## Inferring the size of a counter table from its totals

A DRAM controller counts row activations with a Misra–Gries table of $k$ counters, which is empty at the start of each refresh window. An activation of a stored row raises its counter by one. An activation of an absent row claims a free counter and sets it to one. If no counter is free, all $k$ counters drop by one, the incoming activation is not stored, and counters that reach zero become free. Counters neither overflow nor are reset within the window.

**Problem.** Two test traces, A and B, each fill one window with the same unknown number $W$ of activations. At the end of the window the controller reports the sum $S$ of all counters, rounded to the nearest 100, and the exact number $D$ of decrement steps. The readings below are made for this exercise.

| Trace | $S$ | $D$ |
|---|---|---|
| A | 1195300 | 187 |
| B | 60200 | 2214 |

Find $k$ and $W$ with their error bounds. Then decide whether every row activated at least $T$ = 2500 times is present in the table at the end of the window, and find the smallest table that guarantees this.

### The model

A decrement step removes $k$ stored activations and discards the incoming one, so it loses $k+1$ activations. Every other step adds one to the sum of the counters. Hence, with $m=k+1$,

$$W=S+mD .$$

Let a row be activated $f$ times and have the final counter $c$, with $c=0$ if it is absent. The difference $f-c$ grows by one when the row's counter is decremented or when its own activation is discarded. A single decrement step can do one of these to a given row, but not both. No other step changes the difference, so

$$0\le f-c\le D=\frac{W-S}{m}\le\frac{W}{k+1}.$$

If $T>W/(k+1)$, a row with $f\ge T$ has $c>0$ and is present. The condition is $k>W/T-1$.

This condition is also necessary for a guarantee over all traces. Suppose $k+1\le W/T$ with integer $T$, and activate $k+1$ rows cyclically. Each complete cycle leaves the table empty, and a final incomplete cycle leaves at least one of the rows absent. Each row has then been activated at least $\lfloor W/(k+1)\rfloor\ge T$ times, so a row that should be detected is missing. The smallest sufficient table therefore has

$$k_{\min}=\left\lfloor \frac{W}{T}\right\rfloor .$$

### Inversion and error bounds

The balance for the two traces gives two linear equations in $m$ and $W$, with the solution

$$m=\frac{S_A-S_B}{D_B-D_A},\qquad W=\frac{S_AD_B-S_BD_A}{D_B-D_A}.$$

Each $S$ carries a rounding error of at most $e$ = 50, while $D$ carries none. The partial derivatives of $W$ with respect to $S_A$ and $S_B$ are $D_B/(D_B-D_A)$ and $-D_A/(D_B-D_A)$. Both solutions are linear in $S_A$ and $S_B$, so the largest errors occur when the two rounding errors have opposite signs:

$$|\delta m|\le\frac{2e}{D_B-D_A},\qquad |\delta W|\le e\,\frac{D_B+D_A}{D_B-D_A}.$$

The readings give $m$ = 559.99 with an error of at most 0.049, and $W$ = 1300018.2 with an error of at most 59.2.

Since $m$ is an integer and the interval for it contains one integer, $m$ = 560. The table has $k$ = 559 counters, and the rounding of the data leaves no uncertainty in this number.

With $m$ fixed, each trace gives its own estimate $W_i=S_i+mD_i$, with an error of at most $e$. These are $W_A$ = 1300020 and $W_B$ = 1300040. Both intervals must contain $W$, so

$$\max(W_A,W_B)-e\le W\le\min(W_A,W_B)+e .$$

The half-width is $e-|W_A-W_B|/2$, which does not exceed $e$, whereas the bound from the linear solution exceeds $e$ for $D_A>0$. Numerically, $W$ lies between 1299990 and 1300070.

### What the table guarantees

At the upper end of this interval, the undercount bound $W/m$ is 2321.6, which is below $T$ = 2500. Every row activated at least $T$ times is therefore present at the end of the window. For the inferred $k$, the smallest integer threshold with this guarantee is $\lfloor W/m\rfloor+1$ = 2322. Both ends of the interval for $W$ give this same value.

The smallest table for the required $T$ is less sharply determined. The lower end of the interval gives $k_{\min}$ = 519, and the upper end gives 520. The change occurs at $W$ = 1300000, which lies inside the interval. The data thus leave two possible minima, and a table of 520 counters gives the guarantee for every $W$ compatible with the readings.

The limits that trace A sets on $W$ are compared with those of trace B in the plot, where $m$ is treated as continuous and the readings, $e$ = 50 and $T$ = 2500 are held fixed. Both traces are satisfied only in the parallelogram between the two pairs of lines, and the integer $m$ = 560 selects a vertical segment of it, bounded below by trace B and above by trace A. This segment crosses the horizontal line at which $k_{\min}$ changes, so both minima remain possible although $m$ is known exactly.

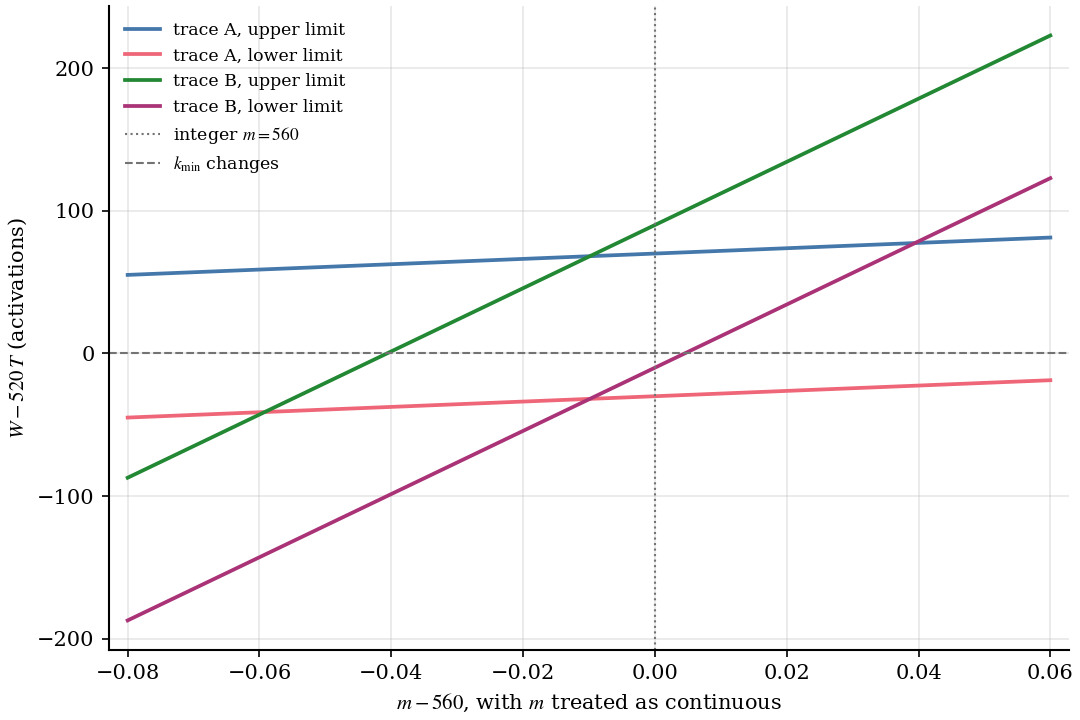

